# Two mean free paths of a cubic metal: a wrong average and its repair

When the Fermi speed varies over the Fermi surface, the product $\rho_0\lambda$ of bulk resistivity and mean free path depends on how that speed is averaged. This section compares the average over the area of the Fermi surface with the average over the states at the Fermi level. The first attempt at the comparison, lines (W1) to (W4), is **wrong**: it applies the weight $1/v$ twice. A sum rule exposes the fault, and the mended derivation gives the ratio of the two products together with its bounds.

## Premises and definitions

The metal has cubic symmetry and spin-degenerate bands $E(\mathbf k)$, with velocity $\mathbf v=\nabla_{\mathbf k}E/\hbar$ and speed $v=|\mathbf v|$. On the Fermi surface the speed lies between two finite positive values, $v_{\min}$ and $v_{\max}$. Transport obeys the linearised Boltzmann equation with one relaxation time $\tau$ for all states. The electrons are taken in the degenerate limit, in which minus the energy derivative of the Fermi function is $\delta(E-E_F)$. Integrals over $\mathbf k$ include a sum over bands, and surface integrals include all sheets of the Fermi surface.

With $e$ the elementary charge, the conductivity tensor and the density of states per unit volume and energy, both spins counted, are

$$\sigma_{\alpha\beta}=e^2\tau\int\frac{d^3k}{4\pi^3}\,\delta(E-E_F)\,v_\alpha v_\beta,\qquad g=\int\frac{d^3k}{4\pi^3}\,\delta(E-E_F).\tag{1}$$

For a quantity $f$ defined on a Fermi surface of total area $S$, the area average carries no subscript and the density-of-states average carries the subscript $g$:

$$\langle f\rangle=\frac1S\oint f\,dS,\qquad \langle f\rangle_g=\frac1g\int\frac{d^3k}{4\pi^3}\,\delta(E-E_F)\,f.\tag{2}$$

Cubic symmetry makes the conductivity tensor a multiple of the unit tensor, so each diagonal element is one third of the trace:

$$\frac1{\rho_0}=\frac13\,e^2\tau\,g\,\langle v^2\rangle_g.\tag{3}$$

Two surfaces of constant energy that differ by $dE$ lie a distance $dE/(\hbar v)$ apart in $\mathbf k$ space. The volume element is therefore

$$d^3k=\frac{dS\,dE}{\hbar v},\tag{4}$$

and the integration over energy turns the density of states and the conductivity into

$$g=\frac{S\,\langle 1/v\rangle}{4\pi^3\hbar},\qquad \frac1{\rho_0}=\frac{e^2\tau\,S\,\langle v\rangle}{12\pi^3\hbar}.\tag{5}$$

The two mean free paths, and the ratio to be found, are defined by

$$\lambda_S=\tau\langle v\rangle,\qquad \lambda_g=\tau\langle v\rangle_g,\qquad R=\frac{\rho_0\lambda_S}{\rho_0\lambda_g}.\tag{6}$$

The resistivity is the same in both products, so $R$ is a ratio of two mean speeds and does not contain $\tau$.

## A speed histogram for a model of iridium

Iridium is face-centred cubic (as listed by Mehl, 1996) and so meets the premise of symmetry. Its bands are replaced here by a model on an fcc lattice. Every parameter of the model is assumed, and the numbers that follow belong to the model and not to iridium itself.

The first sheet is a sphere about the zone centre, with assumed radius $k_\Gamma$ = 10 nm$^{-1}$ and assumed speed $v_\Gamma$ = 1500 km/s. Three equal prolate pockets are centred on the three inequivalent X points, each with its long axis along the corresponding cube axis. With $\mathbf q$ measured from the centre of a pocket, their dispersion is

$$E-E_F=\frac{\hbar v_tk_t}{2}\left(\frac{q_\perp^2}{k_t^2}+\frac{q_\parallel^2}{k_l^2}-1\right).\tag{7}$$

The assumed semi-axes are $k_t$ = 2.5 nm$^{-1}$ and $k_l$ = 5 nm$^{-1}$, and the assumed speed at the equator is $v_t$ = 400 km/s. For an assumed lattice constant of 0.4 nm the sheets do not touch. The relaxation time is assumed to be $\tau$ = 10 fs.

A pocket is described by $q_\parallel=k_lu$ and $q_\perp=k_t\sqrt{1-u^2}$, with $-1\le u\le1$ and azimuth $\varphi$. With $\eta^2=1-k_t^2/k_l^2$, the gradient of (7) and the area element of the spheroid give

$$v=v_t\sqrt{1-\eta^2u^2},\qquad dS=k_tk_l\sqrt{1-\eta^2u^2}\;du\,d\varphi.\tag{8}$$

The square root cancels in $dS/v$, so the states of a pocket are spread uniformly in $u$. The areas follow from the function

$$F(u)=\int_0^u\sqrt{1-\eta^2u'^2}\,du'=\frac12\left[u\sqrt{1-\eta^2u^2}+\frac{\arcsin\eta u}{\eta}\right].$$

Adding the sphere and the three pockets gives

$$S=4\pi k_\Gamma^2+12\pi k_tk_lF(1),\qquad D\equiv\oint\frac{dS}{v}=\frac{4\pi k_\Gamma^2}{v_\Gamma}+\frac{12\pi k_tk_l}{v_t}.\tag{9}$$

The model thus has $S$ = 1659 nm$^{-2}$ and $g=D/(4\pi^3\hbar)$ = 24.7 eV$^{-1}$ nm$^{-3}$.

The pocket speeds run from $v_tk_t/k_l$ at the poles to $v_t$ at the equator. Divide this interval into four equal bins with edges $V_0<\dots<V_4$. By (8) the edges lie at $|u|=u_j=\sqrt{1-V_j^2/v_t^2}\,/\eta$, with $u_0=1$ and $u_4=0$. Write $\Delta u_i=u_{i-1}-u_i$ and $\Delta F_i=F(u_{i-1})-F(u_i)$. Bin $i$ then has the area fraction $s_i$, the fraction $p_i$ of the states at the Fermi level, and the mean speed $v_i$ of those states:

$$s_i=\frac{12\pi k_tk_l\,\Delta F_i}{S},\qquad p_i=\frac{12\pi k_tk_l\,\Delta u_i}{v_tD},\qquad v_i=v_t\frac{\Delta F_i}{\Delta u_i}.\tag{10}$$

The sphere forms a fifth bin, with $s_5=4\pi k_\Gamma^2/S$, $p_5=4\pi k_\Gamma^2/(v_\Gamma D)$ and $v_5=v_\Gamma$.

| Bin | Speeds (km/s) | $v_i$ (km/s) | Area fraction $s_i$ | State fraction $p_i$ |
|---|---|---|---|---|
| 1 | 200 to 250 | 226 | 0.0158 | 0.0576 |
| 2 | 250 to 300 | 276 | 0.0270 | 0.0804 |
| 3 | 300 to 350 | 327 | 0.0475 | 0.1197 |
| 4 | 350 to 400 | 384 | 0.1523 | 0.3267 |
| 5 | 1500 | 1500 | 0.7573 | 0.4156 |

From here on every state in a bin is given the speed $v_i$, so that $\langle f\rangle=\sum_is_if(v_i)$. In each bin $s_i/v_i=(D/S)\,p_i$, and the $p_i$ sum to one. The histogram therefore keeps the values of $S$ and $g$ that the bands have, and it satisfies

$$p_i=\frac{s_i/v_i}{\langle1/v\rangle}.\tag{11}$$

## The wrong attempt

**This attempt contains a faulty line, and its result (W4) is wrong.**

The attempt begins with the area average. Multiplying $\rho_0$ from (5) by $\lambda_S$ cancels both the relaxation time and the mean speed:

$$\langle v\rangle=\sum_is_iv_i,\qquad \rho_0\lambda_S=\frac{12\pi^3\hbar}{e^2S}.\tag{W1}$$

The histogram gives $\langle v\rangle$ = 1221 km/s and $\rho_0\lambda_S$ = 9.21 × 10⁻¹⁶ Ω m².

For the second mean speed the attempt argues as follows: "The density of states is proportional to $1/v$. To average over the density of states, take the histogram of states, weight each bin by $1/v_i$ and normalise." With a tilde marking the quantities so obtained, this reads

$$\tilde v=\frac{\sum_ip_i\,(1/v_i)\,v_i}{\sum_ip_i\,(1/v_i)}.\tag{W2}$$

The numerator is one. By (11) the denominator is $\langle1/v^2\rangle/\langle1/v\rangle$, so

$$\tilde v=\frac{\langle1/v\rangle}{\langle1/v^2\rangle}.\tag{W3}$$

Setting $\tilde\lambda=\tau\tilde v$ and dividing the two products gives

$$\tilde R=\frac{\rho_0\lambda_S}{\rho_0\tilde\lambda}=\frac{\langle v\rangle\langle1/v^2\rangle}{\langle1/v\rangle}\qquad\text{(wrong)}.\tag{W4}$$

For the model the attempt reports $\tilde v$ = 490 km/s, $\rho_0\tilde\lambda$ = 3.70 × 10⁻¹⁶ Ω m² and $\tilde R$ = 2.49.

## The symptom

The wrong ratio is dimensionless, equals one for a uniform speed, and exceeds one for the histogram. None of these three checks reveals the fault. One check that does reveal it ties the mean speed to a quantity known independently.

The area of the Fermi surface is such a quantity. Put $f=v$ in the second definition of (2) and use (4). The speed in the integrand cancels the speed in the volume element, which leaves the sum rule

$$4\pi^3\hbar\,g\,\langle v\rangle_g=\oint dS=S.\tag{12}$$

A correct density-of-states average of the speed must therefore return the geometric area when it is multiplied by $4\pi^3\hbar g$. The speed of the attempt returns

$$4\pi^3\hbar\,g\,\tilde v=S\,\frac{\langle1/v\rangle^2}{\langle1/v^2\rangle}=\frac SQ,\qquad Q\equiv\frac{\langle1/v^2\rangle}{\langle1/v\rangle^2}.\tag{13}$$

This is 988 nm$^{-2}$, whereas the sphere and the pockets have the area 1659 nm$^{-2}$. Binning cannot be the cause, because the histogram keeps both $S$ and $g$. Nor is the deficit peculiar to the model, since

$$Q-1=\frac{\big\langle\,(1/v-\langle1/v\rangle)^2\,\big\rangle}{\langle1/v\rangle^2}\tag{14}$$

is positive whenever the speed has a nonzero spread.

The resistivity provides a second check, because (3) and (5) are two forms of one integral and must agree. Line (W2) uses the normalised weights

$$\tilde p_i=\frac{p_i/v_i}{\sum_jp_j/v_j}=\frac{s_i/v_i^2}{\langle1/v^2\rangle}.\tag{15}$$

With these the mean square speed is $\sum_i\tilde p_iv_i^2=1/\langle1/v^2\rangle$. Inserted in (3), with $g$ from (5), it gives a resistivity $\tilde R\rho_0$. The model would then have the resistivity 1.88 × 10⁻⁷ Ω m by (3) and 7.54 × 10⁻⁸ Ω m by (5), for the same bands and the same $\tau$.

## The faulty line

The fault is in (W2). Line (W1) is correct, and (W3) and (W4) follow from (W2) by correct algebra.

The statement that the density of states is proportional to $1/v$ refers to states *per unit area* of the Fermi surface. By (4), a shell of given energy width is thicker where the speed is lower, and so it holds more states there. The fractions $p_i$ count the states in that shell, and (11) shows that they are area fractions already weighted by $1/v_i$. Line (W2) weights the area average by $1/v$ a second time, which produces the factor $1/v_i^2$ in (15).

The two correct forms of the average are

$$\langle f\rangle_g=\sum_ip_if(v_i)=\frac{\sum_i(s_i/v_i)\,f(v_i)}{\sum_is_i/v_i}.\tag{16}$$

A histogram of areas takes the weight $1/v$ once, and a histogram of states takes no further weight. Line (W2) combines the fractions of the first form with the weight of the second. What it computes is $1/\langle1/v\rangle_g$, the harmonic mean of the speed over the states, in place of their arithmetic mean.

The extra factor moves weight towards the slow bins. The pockets of the model have 24.3% of the area and 58.4% of the states, but they receive 86.4% of the weight in (15).

## The mended derivation

Inserting (4) in (2), and dividing by $g$ from (5), converts any density-of-states average into area averages:

$$\langle f\rangle_g=\frac{\oint f\,dS/v}{\oint dS/v}=\frac{\langle f/v\rangle}{\langle1/v\rangle}.\tag{17}$$

For $f=v$ the numerator is one, so

$$\langle v\rangle_g=\frac1{\langle1/v\rangle}.\tag{18}$$

The arithmetic mean over states is thus the harmonic mean over area. Multiplied by $4\pi^3\hbar g=S\langle1/v\rangle$, it returns $S$, as (12) requires. For $f=v^2$, equation (17) gives $\langle v^2\rangle_g=\langle v\rangle/\langle1/v\rangle$, which turns (3) into the conductivity in (5). Both symptoms have disappeared.

The two products are

$$\rho_0\lambda_S=\frac{12\pi^3\hbar}{e^2S},\qquad \rho_0\lambda_g=\frac{12\pi^3\hbar}{e^2S}\,\frac1{\langle v\rangle\langle1/v\rangle},\tag{19}$$

and their ratio is $R=\langle v\rangle\langle1/v\rangle$.

To bound $R$, write it as a double integral over two points of the Fermi surface with speeds $v$ and $v'$. The integrand is $v/v'$. Exchanging the two points leaves the integral unchanged, so the integrand may be replaced by $\tfrac12(v/v'+v'/v)$. Subtracting one gives

$$R-1=\frac1{2S^2}\oint\!\!\oint\frac{(v-v')^2}{vv'}\,dS\,dS'.\tag{20}$$

The integrand is non-negative, and it vanishes where $v=v'$ and nowhere else. Hence, for a degenerate cubic metal with a constant relaxation time and a Fermi speed between finite positive limits,

$$\boxed{\;\frac{\rho_0\lambda_S}{\rho_0\lambda_g}=\langle v\rangle\left\langle\frac1v\right\rangle\ge1\;}\tag{21}$$

Equality holds if and only if the speed has one value over the whole Fermi surface, apart from a set of zero area. A speed that is constant on each sheet but differs between sheets gives $R>1$.

The ratio can also be obtained directly from a histogram of states. The expressions for $\langle v\rangle_g$ and $\langle v^2\rangle_g$ found above give

$$R=\frac{\langle v^2\rangle_g}{\langle v\rangle_g^2}=1+\frac{\big\langle(v-\langle v\rangle_g)^2\big\rangle_g}{\langle v\rangle_g^2}.\tag{22}$$

The excess $R-1$ is the relative variance of the speed among the states at the Fermi level.

The range of speeds also sets an upper bound. Dividing $(v-v_{\min})(v_{\max}-v)\ge0$ by $v$ and averaging over area gives

$$\langle v\rangle+v_{\min}v_{\max}\langle1/v\rangle\le v_{\min}+v_{\max}.$$

By the inequality of arithmetic and geometric means, the left side is at least $2\sqrt{v_{\min}v_{\max}R}$. Therefore

$$1\le R\le\frac{(v_{\min}+v_{\max})^2}{4v_{\min}v_{\max}}.\tag{23}$$

## The size of the error

Comparing (W3) and (W4) with (18) and (21) shows that the single factor $Q$ of (13) measures the error:

$$\frac{\tilde v}{\langle v\rangle_g}=\frac{\rho_0\tilde\lambda}{\rho_0\lambda_g}=\frac1Q,\qquad \tilde R=QR.\tag{24}$$

Since $Q\ge1$, the slip makes the product too small and the ratio too large for any nonzero spread of speeds. It also follows that $\tilde R\ge R\ge1$, so the lower bound in (21) cannot detect the slip.

For a narrow distribution write $v=\langle v\rangle(1+\epsilon x)$, where $x$ is bounded, $\langle x\rangle=0$ and $\langle x^2\rangle=1$. Expansion in the relative width $\epsilon$ gives

$$\langle v\rangle\langle1/v\rangle=1+\epsilon^2+O(\epsilon^3),\qquad \langle v\rangle^2\langle1/v^2\rangle=1+3\epsilon^2+O(\epsilon^3).$$

The first expression is $R$, and the second divided by the first is $\tilde R=1+2\epsilon^2+O(\epsilon^3)$. To leading order the slip doubles the excess of the ratio over one.

For the histogram of the model the full sums give $Q$ = 1.68 and the following values.

| Quantity | Area average | Density-of-states average | Wrong attempt |
|---|---|---|---|
| Mean speed (km/s) | 1220 | 823 | 490 |
| Mean free path (nm) | 12.2 | 8.23 | 4.90 |
| $\rho_0\lambda$ (Ω m²) | 9.21 × 10⁻¹⁶ | 6.21 × 10⁻¹⁶ | 3.70 × 10⁻¹⁶ |
| $\rho_0\lambda_S$ divided by this product | 1 | 1.48 | 2.49 |

The attempt underestimates $\rho_0\lambda_g$ by 40% and overestimates the ratio by 68%. With $v_{\min}=V_0$ and $v_{\max}=v_\Gamma$, the upper bound (23) is 2.41. The correct ratio, 1.48, lies below it. The wrong ratio, 2.49, lies above it, so no distribution of speeds within the range of the model could have produced that value.

The wrong ratio rises above the upper bound only when the sphere is much faster than the pockets, as the plot of $R$, $\tilde R$ and the bound (23) against $v_\Gamma$ shows for a fixed Fermi surface and $v_t$ = 400 km/s. The correct ratio stays below the bound throughout. The model, at $v_\Gamma$ = 1500 km/s, lies just beyond the crossing; to the left of the crossing $\tilde R$ is still too large, but the bound does not expose it.

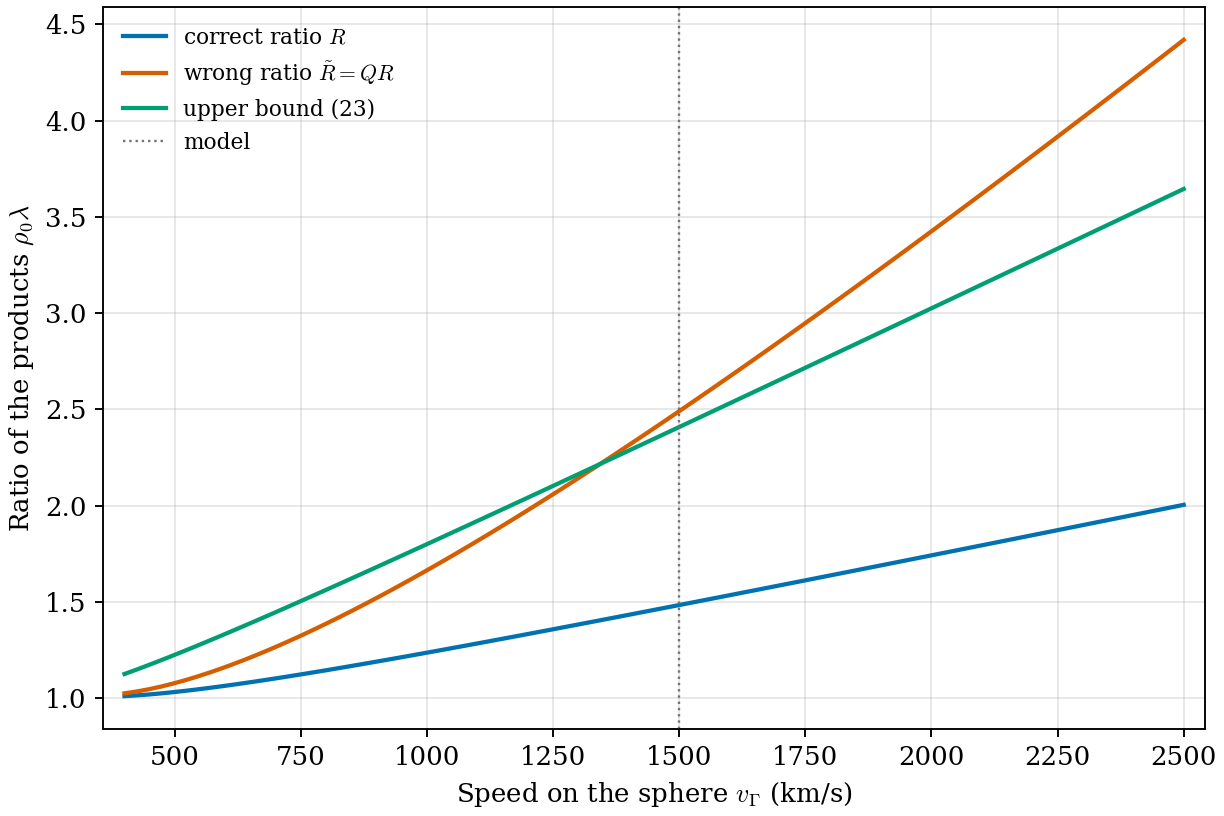

The effect of binning can be separated from the effect of the slip. Integrating (8) over the uniform distribution in $u$, with $P=1-p_5$ the fraction of states in the pockets, gives the unbinned moments

$$\langle v\rangle_g=p_5v_\Gamma+Pv_tF(1),\qquad \langle v^2\rangle_g=p_5v_\Gamma^2+Pv_t^2\left(1-\frac{\eta^2}3\right),$$

$$\langle1/v\rangle_g=\frac{p_5}{v_\Gamma}+\frac{P\arcsin\eta}{\eta\,v_t}.$$

Equation (22) and the relation $Q=\langle v\rangle_g\langle1/v\rangle_g$, which follows from (17), then give $R$ = 1.4835 and $Q$ = 1.6823. The five bins give 1.4833 and 1.6791. Binning changes each factor by less than one percent.

Finally, suppose that the resistivity increase of a line of width $W$ is parametrised as $\Delta\rho=C\rho_0\lambda/W$, with a dimensionless coefficient $C$. The same increase is described by either definition of $\lambda$ provided that the coefficients obey $C_g=RC_S$, so a coefficient must be paired with the definition for which it was determined. Using $\tilde\lambda$ together with $C_g$ lowers the predicted increase by the factor $1/Q$. In the model, the attempt then predicts 60% of the correct increase at every width.